# Shear-lag law for the lateral shrinkage of negative-tone lines

In negative-tone development a solvent removes the unexposed resist, and the exposed resist remains as the line. Suppose that exposure and bake have reduced the stress-free volume of the exposed material. The line then tends to contract, while the substrate holds its base in place. The quantity to be found is the distance $\delta$ by which each sidewall moves inward, averaged over the height of the line.

## Geometry, conventions and premises

The line is infinitely long in the $y$ direction. Its cross-section occupies $-a\le x\le a$ and $0\le z\le h$, where $a=w/2$ is the half-width and the substrate lies at $z=0$. The width $w$ and the height $h$ refer to the reference state, in which the material that survives development has not yet shrunk. Displacements from that state are $u(x,z)$ along $x$ and $v(x,z)$ along $z$.

Tensile stress is positive. The shear stress $\sigma_{xz}$ is the $x$ component of the force per unit area that the material above a horizontal plane exerts on the material below it. The reduced height is $\xi=z/h$, and an overbar denotes an average over the height. The mean lateral displacement and the mean retreat of the right-hand sidewall are

$$
U(x)=\bar u(x)=\int_0^1 u\,d\xi ,\qquad \delta=-U(a).
$$

The free linear shrinkage $e_0>0$ is the fraction by which every length of an unattached piece of the exposed material would decrease. The corresponding fractional loss of volume is $1-(1-e_0)^3$, or $3e_0$ to first order.

Three premises define the elastic problem.

- **P1, material.** The line is homogeneous, isotropic and linearly elastic, with Young's modulus $E$, Poisson's ratio $0\le\nu<1/2$ and shear modulus $G=E/[2(1+\nu)]$. The shrinkage is uniform and enters as a stress-free strain $-e_0$ in each normal direction. All equations are linear in the strains.
- **P2, plane strain.** Nothing depends on $y$ and nothing moves along $y$, so $\varepsilon_{yy}=0$.
- **P3, supports and loads.** The substrate is rigid and the base is clamped to it: $u=v=0$ at $z=0$. The developer has been removed, and the top and the sidewalls carry no traction. The line is at rest and no body force acts on it.

Three further premises define the shear-lag model of that problem.

- **P4, no vertical stress.** The stress $\sigma_{zz}$ is set to zero in Hooke's law. This replaces the vertical force balance, together with the condition on the vertical traction at the sidewalls.
- **P5, shear from lateral displacement.** In the shear strain $\partial u/\partial z+\partial v/\partial x$ the second term is dropped, so that $\sigma_{xz}=G\,\partial u/\partial z$.
- **P6, parabolic profile.** At each $x$, the displacement $u$ is a polynomial of second degree in $z$. The horizontal force balance and the condition $\sigma_{xx}=0$ at the sidewalls are imposed on their height averages.

## Stress in a line that cannot shorten

By P1 the elastic part of each normal strain is the total strain minus the stress-free strain, that is, the total strain plus $e_0$. Hooke's law therefore reads

$$
\begin{aligned}
E(\varepsilon_{xx}+e_0)&=\sigma_{xx}-\nu(\sigma_{yy}+\sigma_{zz}),\\
E(\varepsilon_{yy}+e_0)&=\sigma_{yy}-\nu(\sigma_{xx}+\sigma_{zz}),\\
E(\varepsilon_{zz}+e_0)&=\sigma_{zz}-\nu(\sigma_{xx}+\sigma_{yy}),
\end{aligned}\tag{1}
$$

with $\varepsilon_{xx}=\partial u/\partial x$ and $\varepsilon_{zz}=\partial v/\partial z$. Setting $\varepsilon_{yy}=0$ in the second relation gives the stress along the line,

$$
\sigma_{yy}=Ee_0+\nu(\sigma_{xx}+\sigma_{zz}).\tag{2}
$$

We insert this in the first relation and move the term $\nu Ee_0$ to the left:

$$
E\left[\varepsilon_{xx}+(1+\nu)e_0\right]=(1-\nu^2)\,\sigma_{xx}-\nu(1+\nu)\,\sigma_{zz}.
$$

With the plane-strain modulus $E'$ and the effective shrinkage $e_*$, defined by

$$
E'=\frac{E}{1-\nu^2},\qquad e_*=(1+\nu)e_0,
$$

the lateral stress is

$$
\sigma_{xx}=E'(\varepsilon_{xx}+e_*)+\frac{\nu}{1-\nu}\,\sigma_{zz}.\tag{3}
$$

Premise P4 removes the last term and leaves

$$
\sigma_{xx}=E'\left(\frac{\partial u}{\partial x}+e_*\right).\tag{4}
$$

A part of the line that is free of lateral stress thus contracts laterally by $e_*$. Of this strain, $e_0$ is the shrinkage itself. The remainder, $\nu e_0$, is the Poisson contraction caused by the tension $\sigma_{yy}=Ee_0$ that keeps the line at its original length. A part that cannot contract laterally has $\partial u/\partial x=0$ and carries the stress

$$
\sigma_0=E'e_*=\frac{Ee_0}{1-\nu}.\tag{5}
$$

Equation (2) then gives $\sigma_{yy}=\sigma_0$ as well, so $\sigma_0$ is the equibiaxial tension of an unpatterned film of the same material.

The vertical strain follows from the third relation in (1). With $\sigma_{zz}=0$ and (2), it is $\varepsilon_{zz}=-e_*-\nu(1+\nu)\sigma_{xx}/E$. Substituting (4) gives

$$
\varepsilon_{zz}=-\frac{e_*+\nu\,\varepsilon_{xx}}{1-\nu}.\tag{6}
$$

## Force balance on a vertical slice

In the absence of body forces, horizontal equilibrium requires

$$
\frac{\partial\sigma_{xx}}{\partial x}+\frac{\partial\sigma_{xz}}{\partial z}=0.\tag{7}
$$

We integrate this from the base to the top. The first term gives $h\,d\bar\sigma_{xx}/dx$. The second gives the shear stress at the top, which vanishes by P3, minus the shear stress at the base, $\tau(x)=\sigma_{xz}(x,0)$. Hence

$$
h\,\frac{d\bar\sigma_{xx}}{dx}=\tau(x).\tag{8}
$$

In the sign convention adopted above, the substrate exerts a force $-\tau$ per unit area on the line in the $+x$ direction. Equation (8) states that this force balances the difference between the tensions on the two faces of a thin vertical slice.

Averaging over the height commutes with differentiation along $x$, because $h$ is constant. The average of (4) is therefore

$$
\bar\sigma_{xx}=E'\left(U'+e_*\right),\tag{9}
$$

where a prime on $U$ denotes $d/dx$. Equations (8) and (9) contain three unknown functions, $\bar\sigma_{xx}$, $U$ and $\tau$. The third relation comes from the displacement profile.

## The parabolic profile and the shear stress at the base

By P6 we may write $u=b_0+b_1\xi+b_2\xi^2$, with coefficients that depend on $x$. Three conditions fix them. The clamped base requires $b_0=0$. The top is free of shear stress, so P5 gives $\partial u/\partial z=0$ at $\xi=1$, or $b_1+2b_2=0$. The height average must equal $U$, so $b_1/2+b_2/3=U$. The last two conditions yield $b_1=3U$ and $b_2=-3U/2$, and thus

$$
u(x,z)=U(x)\,f(\xi),\qquad f(\xi)=3\xi-\tfrac32\,\xi^2 .\tag{10}
$$

The function $f$ rises from zero at the base to $3/2$ at the top, and its mean is 1. The shear stress that belongs to this parabolic displacement is linear in height:

$$
\sigma_{xz}=\frac{GU}{h}\,\frac{df}{d\xi}=\frac{3GU}{h}\,(1-\xi).\tag{11}
$$

Its value at the base is the required third relation,

$$
\tau(x)=\frac{3G}{h}\,U(x).\tag{12}
$$

The force $-\tau$ on a slice is opposite to the mean displacement of the slice and proportional to it, with a stiffness $3G/h$ per unit area of the base.

## The shear-lag equation and its solution

Inserting (9) and (12) in (8), and using the uniformity of $e_*$, gives $hE'U''=3GU/h$. We write this as

$$
U''=\frac{U}{L^2},\qquad L^2=\frac{E'h^2}{3G}.\tag{13}
$$

The ratio of the two moduli is

$$
\frac{E'}{G}=\frac{2(1+\nu)}{1-\nu^2}=\frac{2}{1-\nu},
$$

so the shear-lag length is

$$
L=h\sqrt{\frac{2}{3(1-\nu)}} .\tag{14}
$$

Young's modulus has cancelled, because the resistance to lateral stretching and the resistance to shear are both proportional to it.

The shrinkage does not appear in (13) and enters through the boundary conditions. By P6 the mean lateral stress vanishes at both sidewalls, and (9) turns this into

$$
U'(a)=U'(-a)=-e_* .\tag{15}
$$

The general solution of (13) is $U=A\sinh(x/L)+B\cosh(x/L)$. In terms of the reduced half-width

$$
q=\frac{a}{L}=\frac{w}{2L},
$$

the two conditions (15) become

$$
A\cosh q+B\sinh q=-e_*L,\qquad A\cosh q-B\sinh q=-e_*L .
$$

Their difference gives $B=0$, since $\sinh q>0$, and their sum gives $A=-e_*L/\cosh q$. The unique solution is

$$
U(x)=-e_*L\,\frac{\sinh(x/L)}{\cosh q}.\tag{16}
$$

It is odd in $x$, negative on the right half of the line and positive on the left half. The centre plane therefore stays in place, and the two sidewalls move inward by equal amounts. Evaluating $\delta=-U(a)$ gives the **shear-lag law**:

$$
\boxed{\;\delta=(1+\nu)\,e_0\,L\,\tanh\frac{w}{2L},\qquad L=h\sqrt{\frac{2}{3(1-\nu)}}\;}\tag{17}
$$

This is the height-averaged retreat of each edge of a line that obeys P1–P6. The height-averaged width after shrinkage is $w_{\mathrm f}=w-2\delta$. The profile (10) distributes the retreat over the sidewall as $\delta f(\xi)$, from zero at the foot to $3\delta/2$ at the top.

## Consequences of the law

### Stresses

Substituting (16) in (9) gives the mean lateral stress, and (8) then gives the shear stress at the base:

$$
\bar\sigma_{xx}=\sigma_0\left[1-\frac{\cosh(x/L)}{\cosh q}\right],\qquad
\tau=-\sigma_0\,\frac{h}{L}\,\frac{\sinh(x/L)}{\cosh q}.\tag{18}
$$

The mean tension is greatest at the centre, where it equals $\sigma_0(1-\operatorname{sech}q)$, and it falls to zero at the sidewalls. The base shear stress vanishes at the centre and reaches its greatest magnitude, $\sigma_0(h/L)\tanh q$, at the edges. On the right half $\tau$ is negative, so the substrate pulls that half outward. The total pull per unit length of line is

$$
-\int_0^a\tau\,dx=\sigma_0h\,(1-\operatorname{sech}q)=h\,\bar\sigma_{xx}(0),
$$

which balances the tension transmitted across the centre plane.

### Dependence on width and height

To isolate the effect of the clamp, consider a line that slides freely on its base while still obeying P2. With $\tau=0$, equation (8) and the sidewall condition give $\bar\sigma_{xx}=0$ across the whole width. Then $U'=-e_*$, and each edge retreats by $\delta_{\mathrm{slide}}=e_*w/2$. The clamped line retreats by the fraction

$$
\eta=\frac{\delta}{\delta_{\mathrm{slide}}}=\frac{\tanh q}{q}\tag{19}
$$

of this amount, and $\eta<1$ because $\tanh q<q$ for $q>0$. For small $q$ the expansion $\eta=1-q^2/3+\dots$ shows that (17) tends to the sliding value.

For a wide line, $q\gg1$, the retreat saturates at

$$
\delta_\infty=e_*L=(1+\nu)\sqrt{\frac{2}{3(1-\nu)}}\;e_0h .\tag{20}
$$

The relative shortfall from this limit is $1-\tanh q=2/(e^{w/L}+1)$. At a fixed distance $d=a-x$ from the right-hand sidewall, (16) tends to $-e_*L\,e^{-d/L}$ as the width grows. The lateral motion of a wide line thus decays over the length $L$ from each edge, and the interior carries the film stress $\sigma_0$. The saturated retreat is proportional to the height and independent of the width.

Differentiating (17) with respect to $w$ at fixed $h$, and with respect to $h$ at fixed $w$, gives

$$
\frac{\partial w_{\mathrm f}}{\partial w}=1-e_*\operatorname{sech}^2q,\qquad
\frac{\partial\delta}{\partial h}=\frac{e_*L}{h}\left(\tanh q-q\operatorname{sech}^2q\right).\tag{21}
$$

The first relation shows that shrinkage acts on narrow lines as a change of scale by the factor $1-e_*$, and on wide lines as a constant offset $-2\delta_\infty$ of the width. In the second relation the bracket equals $(\sinh 2q-2q)/(2\cosh^2q)$, which is positive. Of two lines with the same width and material, the taller one therefore loses more width.

### Loss of height

We integrate (6) upward from the clamped base, with $\varepsilon_{xx}=U'f(\xi)$ from (10):

$$
v(x,z)=-\frac{h}{1-\nu}\left[e_*\xi+\nu\,U'\,\Phi(\xi)\right],\qquad
\Phi(\xi)=\int_0^\xi f\,d\xi'=\frac{3\xi^2-\xi^3}{2}.\tag{22}
$$

Since $\Phi(1)=1$, the local loss of height $\Delta h=-v(x,h)$ is

$$
\Delta h(x)=\frac{e_*h}{1-\nu}\left[1-\nu\,\frac{\cosh(x/L)}{\cosh q}\right].\tag{23}
$$

It equals $e_*h$ at the sidewalls and tends to the film value $e_*h/(1-\nu)$ in the interior of a wide line. The average of $\cosh(x/L)/\cosh q$ over the width is $\eta$. With angle brackets for that average, the fractional losses of height and width are

$$
\frac{\langle\Delta h\rangle}{h}=e_*\,\frac{1-\nu\eta}{1-\nu},\qquad \frac{2\delta}{w}=e_*\eta .\tag{24}
$$

Because $\eta<1$, the first is at least $e_*$ and the second is less than $e_*$. An isotropic shrinkage thus takes a larger fraction from the height of a clamped line than from its width.

## The effect of the shear-lag premises

### Removing the parabolic profile

The effect of P6 on $\delta$ can be found by solving the problem defined by P1–P5 without it. Inserting (4) and the shear stress of P5 in the local balance (7) gives

$$
E'\,\frac{\partial^2u}{\partial x^2}+G\,\frac{\partial^2u}{\partial z^2}=0.\tag{25}
$$

The boundary conditions are $u=0$ at the base, $\partial u/\partial z=0$ at the top, and $\partial u/\partial x=-e_*$ at every height on both sidewalls.

The functions $\sin k_n\xi$, with $k_n=(n+\tfrac12)\pi$ and $n=0,1,2,\dots$, satisfy the conditions at the base and the top. They form a complete orthogonal set on $0\le\xi\le1$, and each has mean $1/k_n$ and mean square $1/2$. The expansion of a constant is therefore

$$
1=\sum_{n=0}^\infty\frac{2}{k_n}\sin k_n\xi\qquad(0<\xi\le1).
$$

The product $\sinh(x/L_n)\sin k_n\xi$ solves (25) if $E'/L_n^2=Gk_n^2/h^2$, which by (13) means $L_n=\sqrt3\,L/k_n$. Matching the sidewall condition term by term gives

$$
u=-e_*\sum_{n=0}^\infty\frac{2}{k_n}\,L_n\,\frac{\sinh(x/L_n)}{\cosh(a/L_n)}\,\sin k_n\xi .\tag{26}
$$

Averaging over the height at $x=a$ supplies another factor $1/k_n$. The mean retreat of this series solution is

$$
\delta_{\mathrm s}=e_*\sum_{n=0}^\infty c_nL_n\tanh\frac{a}{L_n},\qquad c_n=\frac{2}{k_n^2}.\tag{27}
$$

The sums $\sum(2n+1)^{-2}=\pi^2/8$ and $\sum(2n+1)^{-4}=\pi^4/96$ give

$$
\sum_{n=0}^\infty c_n=1,\qquad \sum_{n=0}^\infty c_nL_n^2=6L^2\sum_{n=0}^\infty k_n^{-4}=L^2 .\tag{28}
$$

Thus $\delta_{\mathrm s}$ is a weighted mean of terms of the form (17), one for each decay length $L_n$. The parabolic profile replaces this set of lengths by their weighted root mean square, which is $L$.

The sign of the resulting difference follows from concavity. Define $g(s)=\sqrt s\,\tanh(a/\sqrt s)$ for $s>0$, so that $\delta=e_*g(L^2)$ and $\delta_{\mathrm s}=e_*\sum c_n\,g(L_n^2)$. The partial-fraction expansion $\tanh t/t=\sum_{m\ge0}2/(t^2+k_m^2)$, taken at $t=a/\sqrt s$, gives

$$
g(s)=a\sum_{m=0}^\infty\frac{2s}{a^2+k_m^2s}.
$$

Each term of the sum has the second derivative $-4a^2k_m^2/(a^2+k_m^2s)^3$, which is negative, so $g$ is concave. Jensen's inequality for a concave function, with the positive weights $c_n$ and the sums (28), then yields

$$
\delta_{\mathrm s}\le e_*\,g\Big(\sum_n c_nL_n^2\Big)=\delta .\tag{29}
$$

The law (17) is therefore an upper bound on the mean retreat under P1–P5, at every width. As $w\to0$, both $\delta$ and $\delta_{\mathrm s}$ approach $e_*w/2$, and their ratio tends to 1. As $w\to\infty$, every hyperbolic tangent tends to 1. With $\sum(2n+1)^{-3}=7\zeta(3)/8$, where $\zeta$ is the Riemann zeta function, the ratio becomes

$$
\frac{\delta_{\mathrm s}}{\delta}\to2\sqrt3\sum_{n=0}^\infty k_n^{-3}=\frac{14\sqrt3\,\zeta(3)}{\pi^3},\tag{30}
$$

which equals 0.940.

### The terms dropped in P4 and P5

The two dropped terms can be evaluated with the fields of the shear-lag solution. For P5, we differentiate (22) with respect to $x$ and use $U''=U/L^2$ and $\bar\Phi=3/8$. The height averages of the dropped and the retained parts of the shear strain are

$$
\overline{\frac{\partial v}{\partial x}}=-\frac{3\nu}{8(1-\nu)}\,\frac{hU}{L^2},\qquad
\overline{\frac{\partial u}{\partial z}}=\frac{3U}{2h}.
$$

By (14), the first is $-3\nu/8$ times the second.

For P4, we integrate the vertical balance $\partial\sigma_{xz}/\partial x+\partial\sigma_{zz}/\partial z=0$ downward from the free top, with the shear stress (11). The vertical stress that this balance calls for is

$$
\sigma_{zz}=\tfrac32\,GU'(1-\xi)^2,\qquad \bar\sigma_{zz}=\tfrac12\,GU'.
$$

Since $G=(1-\nu)E'/2$, its contribution to the height average of (3) would be $(\nu/4)E'U'$, which is $\nu/4$ times the retained term $E'U'$. Neither ratio contains $w/h$, so widening the line does not reduce them. P4 and P5 accordingly remain premises of (17) for wide lines too.

## Numerical illustration

Consider a solvent-developed line, printed by extreme-ultraviolet (EUV) exposure, with reference width $w$ = 150 nm and height $h$ = 40 nm. We assume a model resist with free linear shrinkage $e_0$ = 0.02, Poisson's ratio $\nu$ = 0.35 and Young's modulus $E$ = 2 GPa. The values below belong to this model, and the assumed $E$ affects the stresses but not the displacements.

The effective shrinkage is $e_*$ = 0.0270, and (14) gives a shear-lag length $L$ = 40.5 nm. The reduced half-width is then $q$ = 1.85, with $\tanh q$ = 0.952. By (17), each edge retreats on average by

$\delta=e_*L\tanh q$ = **1.04 nm**.

The mean width falls by 2.08 nm, to $w_{\mathrm f}$ = 147.9 nm. The other quantities follow from the equations listed in the table.

| Quantity | Equation | Value |
|---|---|---|
| Retreat on a sliding base, $\delta_{\mathrm{slide}}$ | (19) | 2.02 nm |
| Saturated retreat, $\delta_\infty$ | (20) | 1.09 nm |
| Retreat at the top of the sidewall, $3\delta/2$ | (10) | 1.56 nm |
| Loss of height at the centre | (23) | 1.48 nm |
| Loss of height at the sidewall | (23) | 1.08 nm |
| Film stress, $\sigma_0$ | (5) | 61.5 MPa |
| Mean lateral stress at the centre | (18) | 42.7 MPa |
| Magnitude of the base shear stress at the edge | (18) | 57.8 MPa |

Without the parabolic profile, the series (27) gives a mean retreat $\delta_{\mathrm s}$ = 0.962 nm, and (26) gives a retreat of 1.30 nm at the top of the sidewall. The shear-lag value $\delta$ exceeds $\delta_{\mathrm s}$ by 8.2 percent, in agreement with the bound (29). The ratios $3\nu/8$ and $\nu/4$ of the terms dropped in P5 and P4 are 0.13 and 0.0875.

By (24), the line loses 3.4 percent of its height and 1.4 percent of its width. The clamped base holds the edge retreat to the fraction $\eta$ = 0.514 of the sliding value, and the retreat has reached 95 percent of its wide-line limit. By (21), a small increase in the reference width raises the width loss $2\delta$ by 0.0025 nm per nanometre, whereas a small increase in the height raises it by 0.043 nm per nanometre. The width loss of this line is therefore more sensitive to its height than to its width.

The shear-lag law (17) is compared in the plot with the series solution (27) and with the sliding and saturated limits, as the width varies at fixed $h$ = 40 nm, $e_0$ = 0.02 and $\nu$ = 0.35. Both solutions follow the sliding value $e_*w/2$ for narrow lines and level off for wide ones, the law at $\delta_\infty$ = 1.09 nm and the series, which stays below it, at 0.940 times that value. The line of this example, marked at $w$ = 150 nm, lies where the curves are already nearly flat.

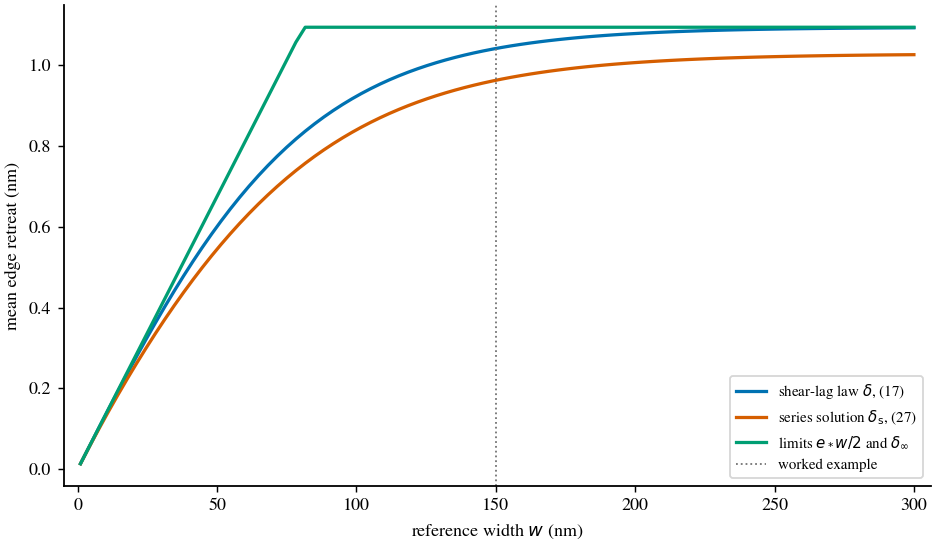

